# Pole width and the depth of focus of a two-beam image

## Setting and conventions

A mask of lines with pitch $p$ is imaged into a homogeneous, lossless medium of refractive index $n$. The coordinate $x$ runs across the lines, and $z$ is the defocus, measured in that medium from best focus. All lengths and directions refer to the image side. The field is scalar and monochromatic, with vacuum wavelength $\lambda$ and time factor $e^{-i\omega t}$. Define

$$k_0=\frac{2\pi}{\lambda},\qquad k=nk_0,\qquad K=\frac{2\pi}{p}.$$

A plane wave travelling in the $xz$-plane at angle $\theta$ to the axis is labelled by $s=n\sin\theta$, so its transverse wavenumber is $k_0s$. **Sine units are units of $s$, with the index included.** The pupil is free of aberrations and passes $|s|\le \mathrm{NA}$, where the numerical aperture satisfies $\mathrm{NA}<n$.

The grating sends an incident direction $s$ into the orders $s+m\lambda/p$, with integer $m$. Orders $0$ and $-1$ lie symmetrically about the axis when $s$ equals

$$s_c=\frac{\lambda}{2p}.$$

The source is one slit pole of half-width $D$: mutually incoherent directions $s_c+\delta$, with equal weight over $-D\le\delta\le D$. The two orders then travel at $\delta+s_c$ and $\delta-s_c$, and their neighbours at $\delta\pm3s_c$. Every source point delivers these two beams and no others if

$$s_c+D\le \mathrm{NA}<3s_c-D. \tag{1}$$

Take the amplitudes $a_0$ and $a_1$ of orders $0$ and $-1$ to be real, positive and independent of $\delta$. Since $k_0s_c=K/2$, one source point gives the field in focus

$$E_\delta(x,0)=e^{ik_0\delta x}\,t(x),\qquad t(x)=a_0e^{iKx/2}+a_1e^{-iKx/2}. \tag{2}$$

> **Predict.** Does widening the pole lower the contrast in focus?

It does not, because the factor containing $\delta$ has modulus one. Each source point gives the same intensity $\bar I\,(1+C_0\cos Kx)$, where

$$\bar I=a_0^2+a_1^2,\qquad C_0=\frac{2a_0a_1}{a_0^2+a_1^2}.$$

Here $C_0$ is the in-focus value of the contrast $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.

## Route 1: add the fringes of the source points

### Step 1. Propagate each beam

Over a distance $z$, a plane wave gains the phase $k_zz$. The paraxial premise is to keep $k_z$ to second order in $s$:

$$k_z=k_0\sqrt{n^2-s^2}\;\to\; k-\frac{k_0s^2}{2n}.$$

> **Predict.** Each beam's phase is quadratic in $\delta$. Which power of $\delta$ survives in the difference of the two phases?

The first power survives, because $(\delta+s_c)^2-(\delta-s_c)^2=4s_c\delta$. The phase of order $0$ minus that of order $-1$ is therefore

$$2k_0s_cx-\frac{k_0z}{2n}\,4s_c\delta=K\left(x-\frac{z\delta}{n}\right).$$

### Step 2. Form the fringe of one source point

The two beams from one source point are coherent, so their fields add:

$$I_\delta(x,z)=\bar I\left\{1+C_0\cos\left[K\left(x-\frac{z\delta}{n}\right)\right]\right\}. \tag{3}$$

This fringe keeps its full contrast at every $z$, but it slides sideways by $z\delta/n$. The fringe from the centre of the pole stays in place.

> **Predict.** The fringe positions are spread uniformly over a distance $2|z|D/n$. How large must this spread be to erase the pattern?

### Step 3. Average over the pole

Different source points are incoherent, so their intensities add:

$$I(x,z)=\frac{1}{2D}\int_{-D}^{D}I_\delta(x,z)\,d\delta .$$

Expand the cosine in (3) as

$$\cos Kx\,\cos\frac{Kz\delta}{n}+\sin Kx\,\sin\frac{Kz\delta}{n}.$$

The second term is odd in $\delta$ and integrates to zero. The first term needs

$$\frac{1}{2D}\int_{-D}^{D}\cos\frac{Kz\delta}{n}\,d\delta=\frac{\sin(KzD/n)}{KzD/n}.$$

The image is thus

$$\boxed{I(x,z)=\bar I\left[1+C_0\,\frac{\sin X}{X}\cos Kx\right],\qquad X=\frac{2\pi zD}{np}} \tag{4}$$

with $\sin X/X=1$ at $X=0$. The modulation first vanishes at $|X|=\pi$, that is, at $|z|=z_0$ with

$$\boxed{z_0=\frac{np}{2D}} \tag{5}$$

At this defocus the spread $2z_0D/n$ equals one pitch, so every fringe position has equal weight.

### Step 4. Read off the mean and the contrast

> **Predict.** Does the image grow dimmer as its fringes fade?

The average of $\cos Kx$ over a pitch is zero, so the mean intensity is $\bar I$ at every $z$: it is **isofocal**. The points $x=\pm p/4$ also keep the intensity $\bar I$. A threshold set at $\bar I$ therefore gives lines of width $p/2$ throughout $|z|<z_0$.

The factor $\sin X/X$ carries a sign, and the contrast is $C=C_0\,|\sin X/X|$. For $\pi<|X|<2\pi$ the factor is negative, so bright and dark lines exchange places.

## Route 2: transport the coherence function

This route solves a differential equation for the correlation of the total field, starting from its value in focus.

### Step 1. Find the equation of motion

Write the total field as $E=A(x,z)e^{ikz}$. The paraxial premise now consists of dropping $\partial_z^2A$ from the Helmholtz equation $(\partial_x^2+\partial_z^2+k^2)E=0$, which leaves

$$\partial_zA=\frac{i}{2k}\,\partial_x^2A.$$

Define the mutual intensity $J=\langle A(x_1,z)A^*(x_2,z)\rangle$, where the brackets average over the random phases of the source. The product rule, applied with the equation for $A$ and its complex conjugate, gives

$$\partial_zJ=\frac{i}{2k}\left(\partial_{x_1}^2-\partial_{x_2}^2\right)J.$$

Introduce the midpoint $x=(x_1+x_2)/2$ and the separation $\xi=x_1-x_2$. Then $\partial_{x_1}=\tfrac12\partial_x+\partial_\xi$ and $\partial_{x_2}=\tfrac12\partial_x-\partial_\xi$, so

$$\partial_zJ=\frac{i}{k}\,\partial_x\partial_\xi J. \tag{6}$$

The intensity is the value of $J(x,\xi,z)$ at $\xi=0$.

### Step 2. Set the initial value

By (2), the total field in focus is $A(x,0)=U(x)\,t(x)$, where $U$ is the random envelope of the illumination, normalised to unit mean intensity. For an incoherent source in the far field, the van Cittert–Zernike theorem gives the correlation of $U$ as the Fourier transform of the normalised angular distribution:

$$\mu(\xi)=\langle U(x_1)U^*(x_2)\rangle=\frac{1}{2D}\int_{-D}^{D}e^{ik_0\delta\xi}\,d\delta=\frac{\sin(k_0D\xi)}{k_0D\xi}.$$

Its first zero lies at $|\xi|=\lambda/(2D)$. Multiplying out $t(x_1)\,t^*(x_2)$ gives

$$J(x,\xi,0)=\mu(\xi)\left[a_0^2e^{iK\xi/2}+a_1^2e^{-iK\xi/2}+2a_0a_1\cos Kx\right]. \tag{7}$$

> **Predict.** Expression (7) contains three harmonics in $x$. What does (6) become for a single harmonic?

### Step 3. Solve along characteristics

It becomes a first-order transport equation. Put $J=\sum_jJ_j(\xi,z)\,e^{ijKx}$ with $j=-1,0,1$. The derivative $\partial_x$ turns into $ijK$, so

$$\partial_zJ_j+\frac{jK}{k}\,\partial_\xi J_j=0.$$

Each $J_j$ is constant along the lines on which $\xi-jKz/k$ is constant. Hence

$$J_j(\xi,z)=J_j(\xi-j\Delta,0),\qquad \Delta=\frac{Kz}{k}=\frac{\lambda z}{np}.$$

> **Predict.** Which harmonic stays in place, and what does that imply for the image?

The harmonic $j=0$ stays in place. Its value at $\xi=0$ is the mean intensity, which therefore equals $a_0^2+a_1^2=\bar I$ at every $z$.

### Step 4. Return to zero separation

By (7), the other two harmonics both start as $a_0a_1\mu(\xi)$. They evolve into $a_0a_1\mu(\xi\mp\Delta)$ for $j=\pm1$. Setting $\xi=0$ and using the evenness of $\mu$ gives

$$I(x,z)=\bar I\left[1+C_0\,\mu(\Delta)\cos Kx\right]. \tag{8}$$

Since $k_0D\Delta=2\pi zD/(np)=X$, we have $\mu(\Delta)=\sin X/X$, and (8) reproduces (4).

The length $\Delta$ has a geometric meaning. The two central beams have paraxial slopes $\pm s_c/n$, so rays that meet at defocus $z$ cross the focal plane $2s_c|z|/n=|\Delta|$ apart. The fringe vanishes when this separation reaches the first zero of the coherence function:

$$\frac{\lambda z_0}{np}=\frac{\lambda}{2D}\quad\Longrightarrow\quad z_0=\frac{np}{2D}.$$

The wavelength cancels, and (5) is recovered.

## What each route assumes

Both routes use a scalar, monochromatic field, a homogeneous lossless medium and an aberration-free pupil. Both need the two-beam condition (1) and amplitudes that do not vary across the pole. They differ in where the remaining premises enter.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Incoherent source | Intensities of source points add | The correlation of $U$ depends on $\xi$ alone |
| Uniform pole | Constant weight in the average | Fixes the form of $\mu$ |
| Pole centred on $s_c$ | The term odd in $\delta$ drops out | $\mu$ is real and even |
| Paraxial propagation | Expansion of $k_z$ for each beam | Parabolic equation for the whole field |

> **Predict.** Which conclusion survives if the pole is not uniform, or the propagation not paraxial?

The isofocal mean survives. In Route 1, the cosine averages to zero over a pitch whatever its phase, so neither the pole's profile nor the expansion of $k_z$ affects the mean. In Route 2, the harmonic $j=0$ is stationary for any $\mu$, but the argument rests on the paraxial equation (6).

Route 1 can also be run with the square root retained. The defocus phase difference is then

$$\psi(\delta)=k_0z\left[\sqrt{n^2-(s_c+\delta)^2}-\sqrt{n^2-(s_c-\delta)^2}\right].$$

It is still odd in $\delta$, so the factor $\sin X/X$ is replaced by

$$G(z)=\frac{1}{2D}\int_{-D}^{D}\cos\psi(\delta)\,d\delta. \tag{9}$$

To first order in $\delta$, $\psi=-Kz\delta/\sqrt{n^2-s_c^2}$. To that order the first zero moves to

$$z_1=\frac{p\sqrt{n^2-s_c^2}}{2D}. \tag{10}$$

## Worked example: ArF immersion

Take a wavelength of 193 nm, a pitch of 160 nm and a pole half-width of 0.08. The model has an assumed index of 1.44 and an assumed numerical aperture of 1.35. Its mask is assumed thin, with equal clear and opaque widths, so the Fourier coefficients of the transmission give $a_0=1/2$ and $a_1=1/\pi$. The results below belong to this model.

The pole centre $s_c$ is 0.603. Condition (1) holds, since $s_c+D$ is 0.683 and $3s_c-D$ is 1.73. Equation (5) puts the first paraxial zero at 1440 nm, and (4) gives these values:

| $z/z_0$ | Defocus (nm) | $\sin X/X$ | Contrast |
|---|---|---|---|
| 0 | 0 | 1 | 0.906 |
| 1/2 | 720 | 0.637 | 0.577 |
| 1 | 1440 | 0 | 0 |
| 3/2 | 2160 | −0.212 | 0.192, reversed |

> **Predict.** Suppose the contrast must stay above a fraction $f$ of its in-focus value. What does halving $D$ do to the allowed focus range?

Let $X_f$ solve $\sin X_f/X_f=f$ between $0$ and $\pi$. The full paraxial depth of focus, covering both sides of best focus, is

$$\mathrm{DOF}=\frac{npX_f}{\pi D},$$

so halving $D$ doubles it. For an assumed fraction of 0.8, $X_f$ is 1.13 and the depth of focus is 1037 nm.

Without the paraxial premise, numerical integration of (9) puts the first zero at 1306 nm, while (10) gives 1308 nm. At this pitch the paraxial value (5) exceeds the zero of (9) by 10 percent.

The fringes fade, vanish and return reversed with or without the paraxial premise, but the non-paraxial curve reaches zero before $z_0$. The plot shows the signed factors $\sin X/X$ and $G(z)$ against defocus for a pitch of 160 nm, a wavelength of 193 nm, an index of 1.44 and a pole half-width of 0.08. Halving $D$ to 0.04 stretches the paraxial curve to twice its length and moves its first zero to 2880 nm.

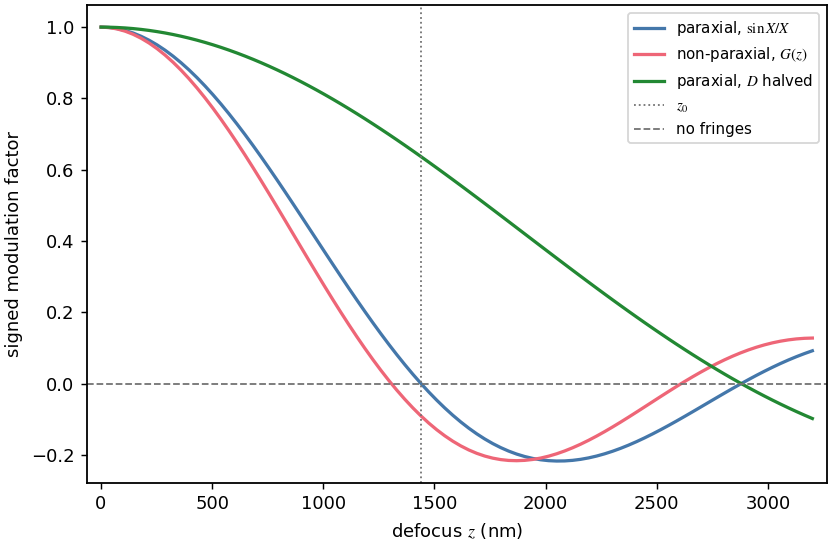

